# Cotton–Mouton effect of a quantum rotor gas: what changes when one condition changes?

**Student:** My gas is a model of H₂ in a magnetic field $B$, with light travelling across the field. I want to predict what happens to the birefringence if I cool the gas, make the molecules heavier, change their rotational species, or change the field. With the classical formula, can't I just read that off?

**Lecturer:** Write the formula down, with its conventions, and we'll see which answers survive.

**Student:** $n_\parallel$ is the index for light polarised along $B$, $n_\perp$ for light polarised across it. $N$ is the number density, $\Delta\alpha$ and $\Delta\xi$ are the polarisability and magnetisability along the molecular axis minus those across it, and $\theta$ is the angle between axis and field. Then

$$n_\parallel-n_\perp=\frac{NB^2}{2\varepsilon_0}\left[\frac{\Delta\alpha\,\Delta\xi}{15kT}+\frac{\Delta\eta}{2}\right].$$

**Lecturer:** Where does the 15 come from?

**Student:** The orientation energy is $-\lambda P_2(\cos\theta)$ with $\lambda=\Delta\xi B^2/3$, apart from a constant. For $\lambda\ll kT$ the Boltzmann weight is $1+\lambda P_2/kT$. The isotropic average of $P_2$ is 0 and that of $P_2^2$ is $1/5$, so $\langle P_2\rangle=\lambda/(5kT)=\Delta\xi B^2/(15kT)$. The mean polarisabilities along and across the field differ by $\Delta\alpha\langle P_2\rangle$, and in a dilute gas $n-1=N\alpha/(2\varepsilon_0)$.

**Lecturer:** Good. And $\Delta\eta$ comes from the field's distortion of the electrons: the isotropically averaged polarisability changes by $\tfrac12\eta_\parallel B^2$ along the field and $\tfrac12\eta_\perp B^2$ across it, with $\Delta\eta=\eta_\parallel-\eta_\perp$. But you used a continuous distribution of angles. Our rotor has levels $E_J=bJ(J+1)$, with $b=\hbar^2/(2I)$ and moment of inertia $I$.

## Putting the levels in

**Student:** So the first term needs a correction factor?

**Lecturer:** Yes: $\langle P_2\rangle=f\,\Delta\xi B^2/(15kT)$. The premises are a rigid molecule with the same $\Delta\alpha$, $\Delta\xi$ and $\Delta\eta$ in every $J$, light far from resonance with photon energy far above the rotational spacings, and no coupling of rotational or nuclear magnetic moments to the field. The field acts in two ways. It splits the $M$ states of one level, whose populations then differ. It also mixes $J$ with $J\pm2$, which distorts each state.

**Student:** And the sum over $M$?

**Lecturer:** The squared matrix elements of $P_2$, summed over $M$, are

$$\frac15\,\frac{J(J+1)(2J+1)}{(2J-1)(2J+3)}\quad(J\to J),\qquad \frac15\,\frac{3(J+1)(J+2)}{2(2J+3)}\quad(J\to J+2).$$

Let $x=b/kT$ and $w_J=e^{-xJ(J+1)}$. Splitting contributes $\lambda/kT$ times the first expression, weighted by $w_J$. Mixing contributes $2\lambda(w_J-w_{J+2})/(E_{J+2}-E_J)$ times the second, with $E_{J+2}-E_J=2b(2J+3)$. Dividing by the classical $\lambda/(5kT)$ gives

$$f=\frac{\displaystyle\sum_J\left[\frac{J(J+1)(2J+1)}{(2J-1)(2J+3)}\,w_J+\frac{3(J+1)(J+2)}{2(2J+3)^2}\,\frac{w_J-w_{J+2}}{x}\right]}{\displaystyle\sum_J(2J+1)\,w_J}.$$

**Student:** Over all $J$?

**Lecturer:** Over even $J$ for one species and odd $J$ for the other. We take the species as frozen: no conversion, but thermal equilibrium within each. If $q$ is the share of odd-$J$ molecules, then $f=(1-q)f_{\rm even}+qf_{\rm odd}$, and

$$n_\parallel-n_\perp=\frac{NB^2}{2\varepsilon_0}\left[f\,\frac{\Delta\alpha\,\Delta\xi}{15kT}+\frac{\Delta\eta}{2}\right].$$

**Student:** I can't predict anything by looking at that sum.

**Lecturer:** Then take its two ends. At high temperature, write

$$\frac{w_J-w_{J'}}{E_{J'}-E_J}=\frac{w_J+w_{J'}}{2kT}\,\frac{\tanh y}{y},\qquad y=\frac{E_{J'}-E_J}{2kT}.$$

Setting $\tanh y/y=1$ restores the classical answer, since the squared matrix elements from any level add up to $1/5$ per state. The next term is $-y^2/3$. For large $J$ the mixing carries $3/4$ of the strength and $|y|=2xJ$, so $f$ is lowered by $x^2\langle J^2\rangle$. Equipartition gives $b\langle J^2\rangle=kT$, hence

$$f=1-\frac{b}{kT}+\dots$$

for either species.

**Student:** And at low temperature each species sits in its lowest level, $J=0$ or $J=1$. From the sum,

$$f_{\rm even}\to\frac{kT}{3b},\qquad f_{\rm odd}\to\frac25+\frac{3kT}{25b}.$$

## The starting point

**Lecturer:** The cell is sealed, with $N=$ 2.5 × 10²⁵ m⁻³, $T=$ 300 K, $B=$ 5 T and $q=$ 0.75. For the molecule we assume $b=$ 7.5 meV, $\Delta\alpha=$ 3 × 10⁻⁴¹ C² m² J⁻¹, $\Delta\xi=$ 10⁻²⁹ J T⁻² and $\Delta\eta=$ 2 × 10⁻⁵¹ C² m² J⁻¹ T⁻². These are assumed model parameters, so the results belong to the model.

**Student:** The sum gives $f=$ 0.751, and the birefringence is 1.63 × 10⁻¹³. Is the weak-field step safe?

**Lecturer:** At the lowest temperature we'll use, 25 K, $\lambda/kT$ is 2.4 × 10⁻⁷. Now change one thing at a time. Prediction first, full sum second.

## Change one: cool the sealed cell

**Student:** I go down to 75 K. The temperature ratio is 4, so the orientation term grows by that factor.

**Lecturer:** What does $f$ do?

**Student:** It falls, because the gaps between the mixed levels grow relative to $kT$. And $\Delta\eta$ doesn't move. So the birefringence rises, but by less than the classical factor. With the low-temperature forms I get $f\approx$ 0.449, and starting from the birefringence we already have, I predict growth by a factor 2.09.

**Lecturer:** The full sum gives $f=$ 0.449 and a birefringence of 3.42 × 10⁻¹³, a factor 2.09. The sign of the change is the classical one; its size is not.

## Change two: make the molecule heavier

**Student:** Back to 300 K. I double the moment of inertia and keep the electronic parameters and $q$. A heavier molecule is harder to turn, so the effect drops.

**Lecturer:** Harder to turn quickly, yes. But the field is static, and the gas has reached equilibrium. Where does $I$ enter the formula?

**Student:** Through $b$ alone. In the classical formula it doesn't enter at all.

**Lecturer:** So what does halving $b$ do?

**Student:** It halves the quantum reduction. The effect goes *up*. To first order $f$ rises by $b/(2kT)$, which is 0.145. The orientation term is one part of the bracket, so the birefringence should rise by 15%.

**Lecturer:** The sum gives $f=$ 0.866 and a rise of 12%. The difference from your estimate comes from the terms beyond first order in $b/kT$.

**Student:** So inertia helps alignment?

**Lecturer:** Closer levels mix more easily. In the limit $b/kT\to0$ the factor $f$ reaches 1, and further mass gains you nothing.

## Change three: remove the odd-$J$ species

**Student:** Now I replace the mixture by pure even-$J$ gas at the same $N$. The $J=0$ state is spherical. It has no axis to align, so the orientation term should collapse.

**Lecturer:** At which temperature?

**Student:** Does it matter? At 300 K, I suppose.

**Lecturer:** Look at the high-temperature form.

**Student:** $1-b/kT$ for both species. Then to first order nothing changes.

**Lecturer:** The sum says the birefringence falls by 0.16%. Now do it in the cold cell, at 75 K.

**Student:** There the two forms differ. The odd species keeps the $2/5$: its three $M$ states have $P_2$ values $2/5$, $-1/5$ and $-1/5$, and the field can shift population among them. The even species has a single $J=0$ state and nothing to shift. So the effect falls. Using the low-temperature forms for both gases, I predict a fall of 32.4%.

**Lecturer:** The full sum gives 32.3%. But your word "collapse" was wrong. Why is there any orientation left?

**Student:** Because the field mixes some $J=2$ into $J=0$, and the mixed state isn't spherical.

## Change four: cool the even-$J$ gas further

**Student:** I keep the pure even-$J$ gas and go from 50 K to 25 K. Surely *that* raises the effect. There's a $1/T$ in the formula!

**Lecturer:** Multiply it by $f_{\rm even}$.

**Student:** $kT/(3b)$ times $1/(15kT)$. The temperature cancels:

$$\langle P_2\rangle\to\frac{\Delta\xi B^2}{45\,b}.$$

So halving the temperature does nothing?

**Lecturer:** That is the prediction. The distortion of $J=0$ is set by the gap $6b$ to $J=2$, not by $kT$. The full sum gives 2.31 × 10⁻¹³ at 50 K and 2.31 × 10⁻¹³ at 25 K.

**Student:** Then if I fitted a straight line in $1/T$ to those two points, I'd find no slope and blame everything on $\Delta\eta$.

**Lecturer:** And you'd be wrong, since the constant now contains an orientation part:

$$n_\parallel-n_\perp\to\frac{NB^2}{2\varepsilon_0}\left[\frac{\Delta\alpha\,\Delta\xi}{45\,b}+\frac{\Delta\eta}{2}\right].$$

In this model the first term in the bracket is 5.55 times the second.

The classical formula is compared here with the full sums for the mixture and for pure even-$J$ gas as the temperature varies, at $N=$ 2.5 × 10²⁵ m⁻³ and $B=$ 5 T, with $q=$ 0.75 in the mixture and the molecular parameters unchanged. On cooling, the mixture keeps rising, but stays below the classical curve, while the even-$J$ gas levels off. Towards 300 K the curves for the two gases come together.

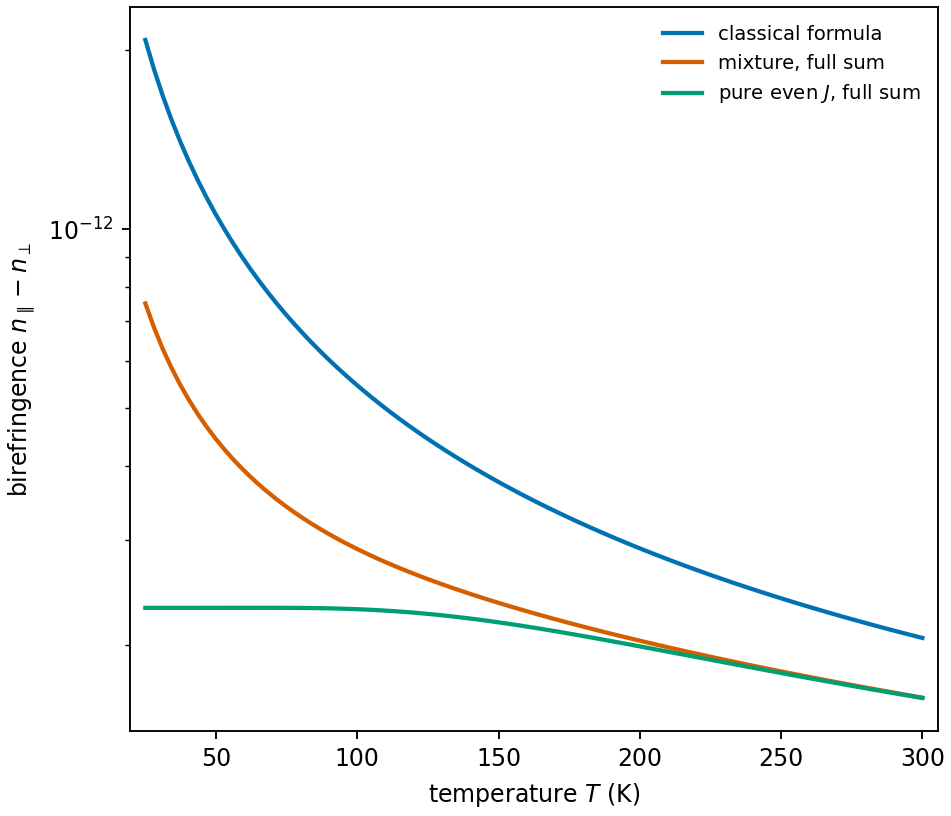

## Change five: reverse and halve the field

**Student:** Last one. I return to the starting cell, reverse the field and halve its strength. Quantum mechanics may spoil this too.

**Lecturer:** Does $f$ depend on $B$?

**Student:** No, we took the response to first order in $\lambda$, and $\lambda$ goes as $B^2$. So reversal does nothing, and halving leaves a quarter.

**Lecturer:** From 1.63 × 10⁻¹³ to 4.08 × 10⁻¹⁴. Now collect your results.

| Change | Prediction | Full sum: new value / old value |
|---|---|---|
| Mixture, 300 K to 75 K | rises, below the classical factor | 2.09 |
| Moment of inertia doubled, 300 K | rises | 1.12 |
| Odd $J$ removed, 300 K | no first-order change | 0.998 |
| Odd $J$ removed, 75 K | falls | 0.677 |
| Even-$J$ gas, 50 K to 25 K | no change | 1.00 |
| Field reversed and halved, 300 K | falls to a quarter | 0.250 |

**Student:** Could any of these have reversed the sign of the birefringence?

**Lecturer:** Not with these parameters. Every term in the sum for $f$ is zero or positive, and we assumed $\Delta\alpha$, $\Delta\xi$ and $\Delta\eta$ all positive. Both parts of the bracket therefore stay positive, whatever you do to the temperature, the mass, the species or the field.